\section*{Margin comments on photon transfer curvature: limits and scaling}

\paragraph{Comment 1: what is counted.}
A p-channel CCD stores holes, so every count here is a number of holes. Let $n_i$ be the charge of pixel $i$ in a large periodic array under uniform light, and let $N$ be the mean signal, used as the clock of the exposure. Read noise is left out. While $N$ grows by $dN$, pixel $i$ receives one hole with probability $r_i\,dN$, where
\begin{equation}
r_i = 1-\sum_j a_{i-j}\,n_j ,\qquad a_0=a>0,\qquad \sum_j a_j=0 .
\end{equation}
The kernel is symmetric, $a_j=a_{-j}$, the off-centre entries satisfy $a_j\le 0$, and the rates are taken to stay non-negative. The zero sum says that the charge which one pixel loses arrives in others. It makes $\langle n_i\rangle=N$ a solution, so the mean of a flat stays linear in exposure.

\paragraph{Comment 2: neighbours fluctuate too.}
Averaging the change of $n_in_j$ over one step gives, for the covariance matrix $C$ and the matrix $A_{ij}=a_{i-j}$,
\begin{equation}
\frac{dC}{dN}=1-AC-CA ,\qquad C(0)=0 .
\end{equation}
Lattice waves diagonalise $A$, with eigenvalues $a(\mathbf k)=\sum_j a_j\cos(\mathbf k\cdot\mathbf j)$ and $\mathbf k$ in radians per pixel. The variance of one pixel is the average over the Brillouin zone,
\begin{equation}
V=\int\!\frac{d^2k}{(2\pi)^2}\;\frac{1-e^{-2a(\mathbf k)N}}{2a(\mathbf k)} .
\end{equation}
Holding the neighbours at their mean would replace each $a(\mathbf k)$ by $a$ and give $(1-e^{-2aN})/(2a)$. Charge conservation forbids this replacement, because $a(\mathbf 0)=0$ while the average of $a(\mathbf k)$ is $a$.

\paragraph{Comment 3: small signal, and a bracket for any signal.}
Dimensional analysis leaves $V/N$ as a function of $aN$ and of the ratios $a_j/a$. Expanding the integrand and using Parseval's theorem,
\begin{equation}
V=N-aN^2+\tfrac23N^3\sum_j a_j^2+\dots ,\qquad a^2\le\sum_j a_j^2\le 2a^2 .
\end{equation}
The quadratic term is independent of how the neighbours share the charge; the cubic term is not.

The signs of the $a_j$ give $0\le a(\mathbf k)\le 2a$. The integrand is convex in $a(\mathbf k)$, so it lies above its tangent at $a$ and below its chord from $0$ to $2a$. Averaging both bounds,
\begin{equation}
\frac{1-e^{-2aN}}{2a}\;\le\;V\;\le\;\frac N2+\frac{1-e^{-4aN}}{8a} .
\end{equation}
The single exponential is thus a lower bound. The upper bound is attained by two pixels that exchange all the missing charge.

\paragraph{Comment 4: where $a$ comes from.}
Take a slab of thickness $D$ and permittivity $\varepsilon$ without fixed space charge, with voltage $U$ across it and uniform drift field $E=U/D$. Holes enter at $z=D$, follow the field without diffusion, and are assigned to a pixel of side $p$ at the gate plane $z=0$. A stored hole sits at height $h$ above a pixel centre. Its potential $\varphi$ vanishes on both planes.

To first order, an arriving hole is displaced sideways by $\mathbf u=-E^{-1}\nabla_\perp\!\int_0^D\varphi\,dz$. Integrating Poisson's equation over $z$ gives
\begin{equation}
\nabla_\perp\!\cdot\mathbf u=\frac{q}{\varepsilon E}\left[\delta^2(\mathbf r)-w(\mathbf r)\right],
\end{equation}
where $q$ is the elementary charge and $w\ge0$ is the density of image charge on the two planes, normalised to one. The fraction of its rate that pixel $j$ loses is the integral of this divergence over the pixel, divided by $p^2$:
\begin{equation}
a_j=B(\delta_{j0}-w_j),\qquad B=\frac{qD}{\varepsilon Up^2},
\end{equation}
with $w_j$ the image fraction on pixel $j$. The signs and the zero sum of Comment 1 follow.

\paragraph{Comment 5: regimes of depth, pitch, voltage and thickness.}
For $h,p\ll D$ the image density is $w=h/[2\pi(r^2+h^2)^{3/2}]$. Its integral over the central pixel gives, with $\chi=h/p$,
\begin{equation}
\frac aB=\frac2\pi\arctan\!\left(4\chi\sqrt{\chi^2+\tfrac12}\right)
\simeq
\begin{cases}
\dfrac{4\sqrt2}{\pi}\,\chi\left(1-\tfrac53\chi^2\right), & \chi\ll1,\\
1-\dfrac{1}{2\pi\chi^2}, & \chi\gg1 .
\end{cases}
\end{equation}
The leading forms cross at $p_*=4\sqrt2\,h/\pi$. For $p\gg p_*$, $a\propto hD/(Up^3)$; for $p\ll p_*$, $a\propto D/(Up^2)$, independent of $h$.

For finite $D$, solving Poisson's equation at lateral wavenumber $\kappa$ and adding the image charges of both planes gives
\begin{equation}
\tilde w(\kappa)=\frac{\sinh\kappa(D-h)+\sinh\kappa h}{\sinh\kappa D}=\frac{\cosh\kappa(D/2-h)}{\cosh(\kappa D/2)} .
\end{equation}
Subtracting the thick limit $e^{-\kappa h}$ and transforming back at $r\ll D$ yields the leading thickness correction
\begin{equation}
\delta a=-B\,\frac{3\zeta(3)}{2\pi}\,\frac{hp^2}{D^3}.
\end{equation}
In the opposite case $D\ll p$, the nearest poles of $\tilde w$, at $\kappa=\pm i\pi/D$, make the transfer across a border at distance $p/2$ fall as $e^{-\pi p/(2D)}$, apart from algebraic factors.

\paragraph{Comment 6: large signal.}
Differentiating the variance gives $dV/dN$ as the zone average of $e^{-2a(\mathbf k)N}$, so long waves govern large $N$. For $k\ll1$ and $h\ll p\ll D$, pixel sums become integrals at leading order and $a(\mathbf k)\simeq B[1-\tilde w(k/p)]$. This is $Bhk/p$ for $k\gg p/D$ and $BhDk^2/(2p^2)$ for $k\ll p/D$. Hence
\begin{equation}
\frac{dV}{dN}\simeq
\begin{cases}
\dfrac{p^2}{8\pi B^2h^2N^2}, & N_1\ll N\ll N_D,\\
\dfrac{p^2}{4\pi BhDN}, & N\gg N_D,
\end{cases}
\qquad N_1=\frac{p}{2Bh},\quad N_D=\frac{D}{2Bh}.
\end{equation}
Here $N_1$ marks where a wave with $k=1$ has relaxed by one factor of $e$, and $N_D$ is where the two slopes meet. Their ratio is $D/p$. The variance first approaches a plateau with a remainder proportional to $1/N$; beyond $N_D$ it grows as $\ln N$. Within this linear model it has no finite ceiling.

\paragraph{Comment 7: numbers for the thick CCD.}
The setting fixes $D=$ 250 $\mu$m and $p=$ 15 $\mu$m. The model assumes $U=$ 100 V, $h=$ 1 $\mu$m and a relative permittivity of 11.7. The results below belong to this model.

\begin{center}
\begin{tabular}{ll}
Flux scale $B$ & 1.72 × 10⁻⁵ per hole\\
Feedback $a$ & 2.05 × 10⁻⁶ per hole\\
Thickness correction $\delta a/a$ & −6.94 × 10⁻⁵\\
Pitch crossover $p_*$ & 1.80 $\mu$m\\
Signal crossover $N_1$ & 4.36 × 10⁵ holes\\
Thickness crossover $N_D$ & 7.27 × 10⁶ holes
\end{tabular}
\end{center}

The pitch lies above $p_*$, so the scaling $a\propto hD/(Up^3)$ applies at leading order. The quadratic term removes 1\,\% of the shot variance at $N=f/a=$ 4880 holes, where $f$ is that fraction.

At a chosen signal of 50000 holes, which is below $N_1$, the bracket of Comment 3 gives
\begin{center}
4.521 × 10⁴ $\le V\le$ 4.551 × 10⁴ holes$^2$.
\end{center}
The quadratic formula gives 4.488 × 10⁴ holes$^2$, which lies below the bracket because it omits the positive cubic term.

The ratio $V/N$ is plotted against the mean signal $N$ for the two bounds of Comment 3 and for the quadratic formula, with $D=$ 250 $\mu$m, $p=$ 15 $\mu$m, $U=$ 100 V, $h=$ 1 $\mu$m and a relative permittivity of 11.7 held fixed. The three curves merge at small signal. As $N$ grows, the bracket widens and the quadratic formula falls increasingly far below it.

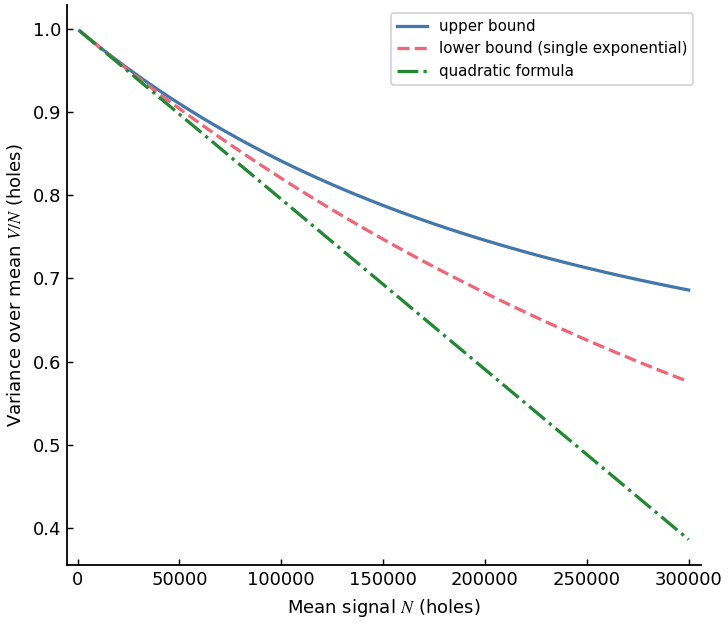

